## Response of the launched surface wave to changes of substrate, source and surroundings

An electrode of a surface-acoustic-wave filter places an oscillating charge on a piezoelectric surface. A line of charge $q$ per unit length launches in each direction a wave whose potential has the magnitude $\Gamma|q|$. We derive $\Gamma$ from the wave velocities on the free and the metallised surface. We then ask in which direction, and by how much, the launched potential moves when the velocities, the frequency or the electrical surroundings of the surface are changed.

### The effective permittivity

The substrate fills $z<0$, with vacuum above it. Waves travel along $x$, and nothing depends on $y$. The substrate is linear, homogeneous and lossless, its surface is free of stress, and the electric field is quasi-static, so that it derives from a potential. Units are SI, and amplitudes are peak values with the time factor $e^{j\omega t}$. The surface potential is written $\phi(x)=\int\tilde\phi(k)\,e^{-jkx}\,dk/2\pi$, and the free surface charge density $\rho(x)$ is transformed in the same way. The effective permittivity is defined by

$$\varepsilon_s(k)=\frac{\tilde\rho(k)}{|k|\,\tilde\phi(k)}. \tag{1}$$

Above the surface a component of wavenumber $k$ has the potential $\tilde\phi\,e^{-|k|z}$, and hence the displacement $D_z=\varepsilon_0|k|\tilde\phi$ at $z=0^+$. Since $\rho$ is the jump of $D_z$ across the surface, $\varepsilon_s$ is the sum of $\varepsilon_0$, from the vacuum, and a part from the substrate.

A wave on the free surface has potential without free charge, so $\varepsilon_s$ has a zero at $k_f=\omega/v_f$. A wave on the metallised surface, one covered by a massless perfect conductor, has charge without potential, so $\varepsilon_s$ has a pole at $k_m=\omega/v_m$. As our model we take the ratio of two linear functions of $k^2$ that has this zero, this pole and the limit $\varepsilon_\infty>0$ at large $|k|$:

$$\varepsilon_s(k)=\varepsilon_\infty\frac{k^2-k_f^2}{k^2-k_m^2}=\varepsilon_\infty+\frac{B}{k^2-k_m^2},\qquad B=\varepsilon_\infty\,(k_m^2-k_f^2). \tag{2}$$

The parameters $v_f$, $v_m$ and $\varepsilon_\infty$ are independent of frequency, and $\varepsilon_\infty$ includes the $\varepsilon_0$ of the vacuum. The model contains one surface mode and no bulk waves.

### The wave launched by a line charge

A line charge at $x=0$ has $\tilde\rho=q$, so $\tilde\phi=q\tilde G$ with the Green function $\tilde G=1/(|k|\varepsilon_s)$. The zero of $\varepsilon_s$ is a pole of $\tilde G$. Near it $\tilde G\simeq-\Gamma/(k-k_f)$, where

$$\frac1\Gamma=-k_f\left.\frac{d\varepsilon_s}{dk}\right|_{k_f}=\frac{2\varepsilon_\infty k_f^2}{k_m^2-k_f^2}. \tag{3}$$

Separating the two poles at $\pm k_f$ gives

$$\tilde G=-\frac{2\Gamma k_f}{k^2-k_f^2}+\left[\frac{1}{\varepsilon_\infty|k|}+\frac{2\Gamma k_f}{|k|\,(|k|+k_f)}\right]. \tag{4}$$

The bracket is real, even in $k$ and regular at $\pm k_f$. It yields a potential in phase with the charge at every $x$, which therefore does not travel. Its divergence at $k=0$ adds a constant that cancels for any neutral set of charges.

The first term of (4) is the surface wave. To make the wave travel away from the source, we give $k_f$ a negative imaginary part and let it tend to zero. For $x>0$ the contour closes clockwise in the lower half-plane, around the pole at $+k_f$, and the residue $-\Gamma e^{-jk_fx}$ is multiplied by $-2\pi j/2\pi$. Because $\tilde G$ is even, the wave potential on both sides is

$$\phi_s(x)=j\Gamma q\,e^{-jk_f|x|}. \tag{5}$$

With the fractional velocity gap $\delta=(v_f-v_m)/v_f$, equation (3) becomes

$$\Gamma=\frac{v_f^2-v_m^2}{2v_m^2\,\varepsilon_\infty}=\frac{\delta}{\varepsilon_\infty}\,\frac{1-\delta/2}{(1-\delta)^2}\simeq\frac{v_f-v_m}{v_f\,\varepsilon_\infty}. \tag{6}$$

The last form holds to first order in $\delta$; the next term multiplies it by $1+3\delta/2$. We use the last form for reasoning and the first for calculation. The pure number $g=\varepsilon_\infty\Gamma$ equals $\delta$ to first order and satisfies $k_m^2=k_f^2(1+2g)$.

A length $W$ of the line draws the current $I=j\omega qW$ and delivers the mean power $\tfrac12\mathrm{Re}(\phi I^*)$. A potential in phase with the charge is in quadrature with this current and takes no power. The wave (5) takes

$$P=\tfrac12\,\omega W\Gamma|q|^2, \tag{7}$$

half of it in each direction. A wave of potential $\phi_s$ thus carries the power $\omega W|\phi_s|^2/4\Gamma$. A passive substrate cannot supply power, so a coupled mode must have $\Gamma>0$, which means $v_m<v_f$.

### The reference case

Consider a filter substrate such as 128° Y-cut, X-propagating LiNbO₃. We represent it by a model with the assumed values $v_f$ = 4000 m/s, $v_m$ = 3900 m/s and $\varepsilon_\infty/\varepsilon_0$ = 50. All numbers below belong to this model and are not data for the crystal.

The gap is $\delta$ = 2.50%, and $g$ = 0.0260. Equation (6) gives $\Gamma$ = 5.87 × 10⁷ V m/C, while its first-order form gives 5.65 × 10⁷ V m/C. At 1 GHz the free wavelength is $\lambda=v_f/f$ = 4000 nm, where $f=\omega/2\pi$. A line charge of 1 nC/m launches a potential of 58.7 mV, and over an aperture of 0.1 mm it radiates 0.0184 mW. Each change below starts from this case, with $q$ held fixed unless stated otherwise.

### Change 1: the velocities

*The metallised velocity is lowered by 1% at fixed $v_f$ and $\varepsilon_\infty$. What happens to the launched potential, and what happens if both velocities are lowered by that fraction?*

**Reasoning.** The amplitude follows the difference of the velocities. Lowering $v_m$ moves the pole away from the zero, flattens $\varepsilon_s$ at the zero and, by (3), raises $\Gamma$. The gap widens from 100 m/s to 139 m/s, so the potential should grow by the factor 1.39. Lowering both velocities by the same fraction leaves $\delta$ unchanged and should have no effect on the amplitude.

**Calculation.** The logarithmic derivatives of (6) are

$$\frac{\partial\ln\Gamma}{\partial\ln v_f}=-\frac{\partial\ln\Gamma}{\partial\ln v_m}=\frac{2v_f^2}{v_f^2-v_m^2}=2+\frac1g, \tag{8}$$

which is 40.5 in the reference case. For the finite change of $v_m$, equation (6) gives the factor 1.41. A common scaling of the velocities changes the wavelength but leaves $\Gamma$ as it was, since (6) contains them through their ratio.

Equation (8) also fixes how well the inputs must be known. With $v_f$ and $\varepsilon_\infty$ given, an error of 0.96 m/s in $v_m$ produces, to first order, an error of 1% in $\Gamma$.

### Change 2: the frequency

*The frequency is doubled. How do the potential and the power respond for a line source, and for the same charge spread uniformly over a strip of width $a$ = 1000 nm?*

**Reasoning.** A line on a half-space offers no length with which the wavelength could be compared. Its launched potential should therefore stay the same, and by (7) its power should double. A strip does supply a length. Its elements at positions $x'$ contribute with phases $k_fx'$, which spread further as the frequency rises, so the potential should fall. The mean square of $x'$ is $a^2/12$, and the mean of $\cos k_fx'$ is $1-(k_fa)^2/24$ to second order in $k_fa$. Doubling $k_f$ multiplies the potential by about $1-(k_fa)^2/8$, which is 0.692.

**Calculation.** For the line, (6) contains no frequency, and the prediction stands. For a strip centred on $x=0$, superposition of (5) gives, outside the strip,

$$\phi_s=j\Gamma q\,F(k_f)\,e^{-jk_f|x|},\qquad F(k)=\frac1a\int_{-a/2}^{a/2}e^{jkx'}dx'=\frac{\sin(ka/2)}{ka/2}. \tag{9}$$

With $k_f$ denoting the original wavenumber, the potential changes by $F(2k_f)/F(k_f)=\cos(k_fa/2)$. The strip is a quarter of the original wavelength wide. Its factor $F$ falls from 0.900 to 0.637, a ratio of 0.707. The power changes by $2\cos^2(k_fa/2)$, which equals one at this width: the loss by interference cancels the gain from the factor $\omega$.

### A rule for changes above the surface

The remaining changes put something above the substrate that is uniform along $x$ and exerts no stress on the surface. The substrate's part of $\varepsilon_s$ is then unaltered, and the vacuum term $\varepsilon_0$ becomes $\varepsilon_0+\Delta\varepsilon(k)$, with $\Delta\varepsilon$ even in $k$. For $k>0$ the new effective permittivity is

$$\varepsilon_1(k)=r\,\varepsilon_\infty+\frac{B}{k^2-k_m^2},\qquad r=1+\frac{\Delta\varepsilon(k)}{\varepsilon_\infty}. \tag{10}$$

We call its zero $k_1$ and the corresponding amplitude $\Gamma_1$.

**Reasoning.** The pole cannot move, because a wave with zero surface potential has no field above the surface and does not sense what is there. The zero lies where the background $r\varepsilon_\infty$ cancels the resonant term. Its distance from the pole, and with it the velocity gap, is therefore divided by about $r$. The permittivity in the denominator of (6) is multiplied by $r$ as well. The two effects combine to give

$$\frac{\Gamma_1}{\Gamma}\simeq\frac1{r^2}, \tag{11}$$

with $r$ evaluated at $k_f$.

**Calculation.** Let $u=k_1/k_f$, and regard $r$ as a function of $u$. Setting (10) to zero gives $k_m^2-k_1^2=(k_m^2-k_f^2)/r$, or

$$u^2=1+2g\left(1-\frac1{r(u)}\right). \tag{12}$$

At this zero the resonant term has the slope $-2k_1B/(k_m^2-k_1^2)^2=-\varepsilon_\infty ur^2/(gk_f)$, and the background has the slope $(\varepsilon_\infty/k_f)\,dr/du$. As in (3), $1/\Gamma_1$ is $-k_1$ times their sum, so

$$\frac{\Gamma_1}{\Gamma}=\left[u^2r^2-g\,u\,\frac{dr}{du}\right]^{-1}. \tag{13}$$

For a fixed function $r(u)$ that is smooth and non-zero at $u=1$, the root $u$ tends to one as $g\to0$, and (13) reduces to (11). If $\Delta\varepsilon$ is real, positive and does not increase with $k$, then $r>1$, $u>1$ and $dr/du\le0$. The bracket then exceeds one, so any such change slows the wave and weakens the launched potential.

### Change 3: a dielectric cover

*The vacuum is replaced by a lossless dielectric half-space with an assumed relative permittivity of 10 and no mechanical effect. How does the response at fixed charge compare with that at fixed voltage?*

**Reasoning.** Here $\Delta\varepsilon$ is a positive constant, and $r$ = 1.18. The larger permittivity by itself would multiply $\Gamma$ by 0.847. The gap narrows by about the same factor, so (11) predicts 0.718. At fixed voltage the electrodes hold $r$ times as much charge. The power (7) is quadratic in the charge, so the two factors of $r$ should be recovered and the power should stay as it was, to leading order in $g$.

**Calculation.** With constant $r$, equation (12) is explicit. The free velocity falls to $v_1=v_f/u$ = 3984 m/s, and the gap narrows to 84.2 m/s. Equation (13) gives

$$\frac{\Gamma_1}{\Gamma}=\frac1{u^2r^2}=\frac{1}{r\,[\,r+2g(r-1)\,]}, \tag{14}$$

which is 0.713. The same value follows from (6) when both $v_f$ and $\varepsilon_\infty$ are replaced by their new values, $v_1$ and $r\varepsilon_\infty$.

For the voltage drive we work to leading order in $g$. Take the electrode charges from electrostatics with the background permittivity, and scale the electrode pattern with the wavelength so that interference factors such as (9) are unchanged. Each charge is then multiplied by $r$. The launched potential changes by $r\Gamma_1/\Gamma\simeq1/r$, and the power by $r^2\Gamma_1/\Gamma\simeq1$. The cover thus lowers the radiated power by 28.7% at fixed charge and leaves it unchanged, to leading order in $g$, at fixed voltage.

### Change 4: a grounded lid

*A grounded conducting plane is brought to a height $h$ above the surface, with vacuum in between. At what height does it begin to matter, and what is its effect at 100 nm and at 10 nm?*

**Reasoning.** The lid adds capacitance and must lower the amplitude. For $k_fh\ll1$ the gap acts as a parallel-plate capacitor with $\varepsilon_0/h$ per unit area, which by (1) contributes $\varepsilon_0/(k_fh)$ to the effective permittivity. This has to compete with $\varepsilon_\infty$, and the two are equal at

$$h_*=\frac{\varepsilon_0}{\varepsilon_\infty k_f}. \tag{15}$$

In the reference case $h_*$ = 12.7 nm, which is the wavelength divided by 314. At this height $r$ is about 2, and the amplitude should fall to about a quarter. The higher lid lies above $h_*$ and should leave more than a quarter of the amplitude; the lower lid lies below $h_*$ and should leave less.

**Calculation.** The potential in the gap is $\tilde\phi\,\sinh[k(h-z)]/\sinh kh$ for $k>0$, so $D_z=\varepsilon_0k\tilde\phi\coth kh$ at the surface. Hence

$$r(u)=1+\frac{\varepsilon_0}{\varepsilon_\infty}\left[\coth(uk_fh)-1\right],\qquad\frac{dr}{du}=-\frac{\varepsilon_0}{\varepsilon_\infty}\,\frac{k_fh}{\sinh^2(uk_fh)}. \tag{16}$$

Between $k_f$ and $k_m$ the permittivity (10) falls monotonically from a positive value to $-\infty$, so (12) has one root in this interval.

At $h$ = 100 nm the rule (11) gives 0.814. Solving (12) gives a wave velocity of 3990 m/s, and (13) gives $\Gamma_1/\Gamma$ = 0.808. At $h$ = 10 nm the rule gives 0.197, the velocity is 3944 m/s, and the calculated ratio is 0.193. As $h\to0$, $r$ diverges, the velocity tends to $v_m$ and $\Gamma_1$ tends to zero: the lid has become the metallisation.

The plot below shows the launched amplitude and the velocity gap against the height of the lid, each divided by its value without the lid, for the reference substrate at 1 GHz. The gap shrinks roughly as $1/r$ and the amplitude as its square, so that at $h_*$ about half of the gap and a quarter of the amplitude remain. The rule (11) stays close to the result of (12) and (13) throughout the passage from the nearly metallised to the nearly free surface.

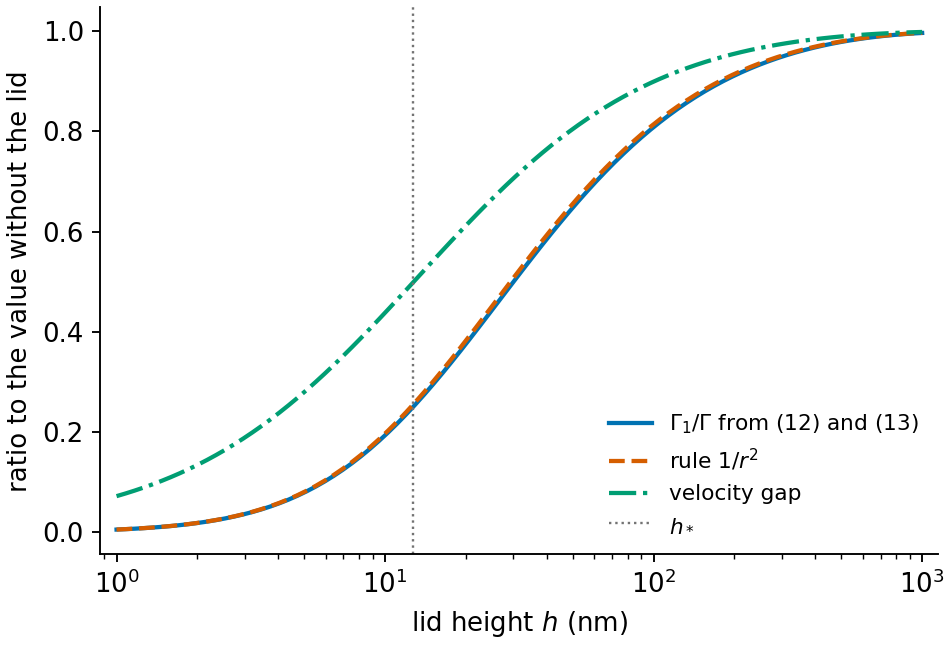

The lid also supplies the length that the line source lacked in Change 2. Frequency and height enter (16) through the product $k_fh$, so doubling the frequency has the same effect on $\Gamma_1$ as doubling the height. Under the lower lid, doubling the frequency raises the potential launched by a line charge by the factor 1.94.

### Change 5: a resistive film

*The surface is coated with a massless film of negligible thickness, meaning that it is modelled as a sheet at $z=0$, with an assumed sheet resistance $R_s$ = 500 kΩ per square. What happens to the wave at launch and as it travels?*

**Reasoning.** Charge in the film moves so as to screen the potential. For wavenumber $k$, the background capacitance per unit area is $\varepsilon_\infty k$ and the conductance per unit area is $k^2/R_s$, so the screening rate is $k/(R_s\varepsilon_\infty)$. At $k_f$ the ratio of this rate to $\omega$ is

$$s=\frac1{R_s\,v_f\,\varepsilon_\infty}. \tag{17}$$

It is independent of frequency and equals one at $R_s$ = 565 kΩ per square. Our film has $s$ = 1.13, so it screens on the time scale of the oscillation and should reduce the amplitude. Conduction current is in quadrature with displacement current, so $|r|^2\simeq1+s^2$, and (11) predicts the factor 0.439. The film also draws power from the travelling wave. The resulting attenuation should vanish both for $s\to0$, where the wave drives no current, and for $s\to\infty$, where the wave has no tangential field at the surface.

**Calculation.** The film carries the current per unit width $J=-R_s^{-1}\,\partial\phi/\partial x$. Continuity, $j\omega\rho_{\rm film}+\partial J/\partial x=0$, gives $\tilde\rho_{\rm film}=jk^2\tilde\phi/(\omega R_s)$. Moving this charge to the other side of $q+\tilde\rho_{\rm film}=|k|\varepsilon_s\tilde\phi$ yields

$$\Delta\varepsilon=-\frac{j|k|}{\omega R_s},\qquad r(u)=1-jsu. \tag{18}$$

The zero $k_1$ is now complex, and its contribution to the potential is $j\Gamma_1q\,e^{-jk_1|x|}$. To leading order in $g$, equations (12) and (13) give

$$\frac{\Gamma_1}{\Gamma}\simeq\frac{e^{2j\arctan s}}{1+s^2},\qquad u-1\simeq g\,\frac{s^2-js}{1+s^2}. \tag{19}$$

The imaginary part of $u$ is negative, so the wave decays away from the source. Its attenuation over one free wavelength is $-2\pi\,\mathrm{Im}\,u\simeq2\pi gs/(1+s^2)$ nepers. This expression vanishes in both limits, as predicted, and has its maximum $\pi g$ at $s=1$.

For our film, (19) gives a phase advance of 1.69 rad at launch and an attenuation of 0.0810 nepers per wavelength. The complex root of (12), inserted in (13), gives $|\Gamma_1|/\Gamma$ = 0.430, a phase advance of 1.75 rad and an attenuation of 0.0807 nepers per wavelength. The launched potential falls by a further factor $e$ in every 12.4 wavelengths. For a weakly conducting film, $s\ll1$, equation (19) shows that the loss of amplitude at launch is of second order in $s$, while the attenuation is of first order.

### The responses compared

The table gives the magnitude of the launched potential after each change, divided by its value before the change, at fixed source charge.

| Change | By reasoning | By calculation |
|---|---|---|
| $v_m$ lowered by 1% | 1.39 | 1.41 |
| Both velocities lowered by 1% | 1 | 1 |
| Frequency doubled, line source | 1 | 1 |
| Frequency doubled, strip source | 0.692 | 0.707 |
| Dielectric cover | 0.718 | 0.713 |
| Lid at 100 nm | 0.814 | 0.808 |
| Lid at 10 nm | 0.197 | 0.193 |
| Resistive film, at launch | 0.439 | 0.430 |

The two columns differ by at most 2.2% of the calculated value. Both rest on the single-mode permittivity (2), a quasi-static field and surroundings that exert no stress on the surface. Under these premises each of the three changes above the surface treated here alters the velocity gap and the background permittivity together, so the launched potential varies, to leading order in $g$, as the inverse square of that permittivity.